# Reading level shifts against squared coupling

A static polarizability $\alpha$ is found by applying a field; a dispersion coefficient $C_6$ is found from scattering or from long-range molecular levels, with no field at all. A plot of energy against squared coupling puts both on the same footing. Here the lowest level is calculated exactly for a model system with one excitation energy $\omega$, transition dipole $d$ and no permanent dipole: once alone in a field $F$ along $d$, once paired with an identical partner through a dipole coupling $v$.

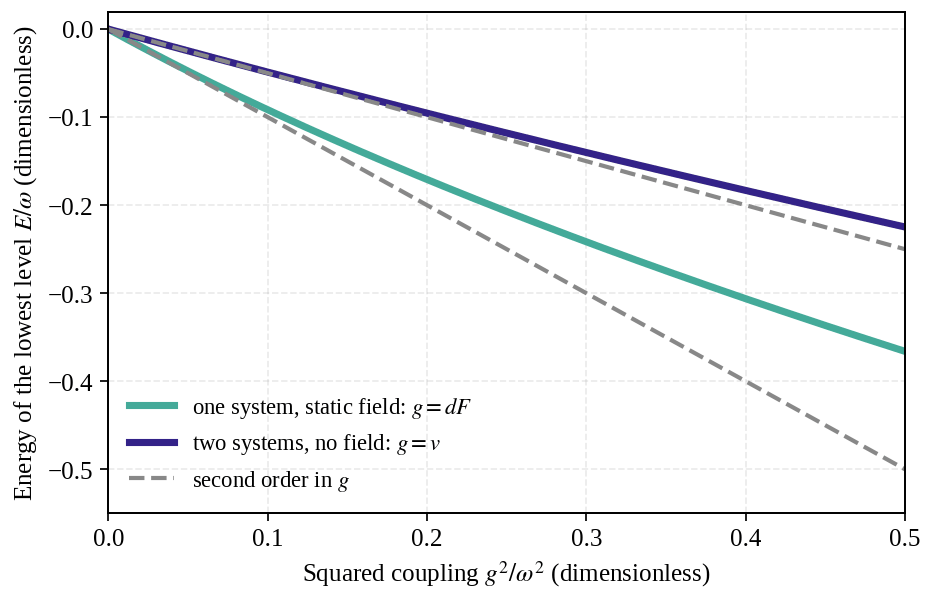

**1. Translate the horizontal axis.** For the teal curve it is proportional to $F^2$. For the dark blue curve it is proportional to $R^{-6}$, where $R$ is the separation, because $v\propto R^{-3}$. A straight line therefore means a quadratic Stark shift in one case and a London attraction in the other.

**2. Turn initial slopes into excitation costs.** Second-order energy is squared coupling divided by the cost of the virtual excitation. The lower dashed line drops by 0.5 over a width of 0.5, so its cost is $\omega$. Do the same for the upper dashed line: the cost you obtain is that of exciting both partners together.

**3. Convert the slopes into measured coefficients.** With $\hbar=4\pi\varepsilon_0=1$, the field slope gives

$$-\frac{d^2F^2}{\omega}=-\frac{\alpha F^2}{2},\qquad d^2=\frac{\alpha\omega}{2}.$$

For dipoles lying along the line between the systems, $|v|=2d^2/R^3$, and the pair slope gives

$$-\frac{v^2}{2\omega}=-\frac{2d^4}{\omega R^6}=-\frac{C_6}{R^6},\qquad C_6=\frac{\omega\alpha^2}{2}.$$

The Stark slope thus supplies $\alpha$, spectroscopy supplies $\omega$, and together they predict the attraction. For spherical atoms with a single excitation energy, the three dipole directions change the prefactor to $\tfrac34$. Real atoms have many excitations, so one $\omega$ is then an approximation. The coupling is also taken as instantaneous, which fails at separations where retardation matters.

**4. Use the bending to test the link beyond second order.** Read the teal curve at 0.1 and double the energy. Now read the dark blue curve at 0.4. The agreement is exact, and it holds for every such pair of points:

$$E_{\text{pair}}(v)=2\,E_{\text{single}}(dF=v/2).$$

Both problems are two-state problems, with gaps $\omega$ and $2\omega$. Doubling the gap and the coupling together doubles every energy, so the two solid curves are one curve drawn at two scales.

**5. Take both slopes at the origin.** A line from the origin to the teal curve at 0.1 is about 8% shallower than the dashed line. It would make $\alpha$ 8% too small and, because $C_6\propto\alpha^2$, the predicted $C_6$ about 16% too small. In real atoms the bending differs: further states shape the Stark curve, and higher multipoles the pair curve. Each experiment must therefore find its own straight range. The link between $\alpha$ and $C_6$ rests on the initial slopes alone.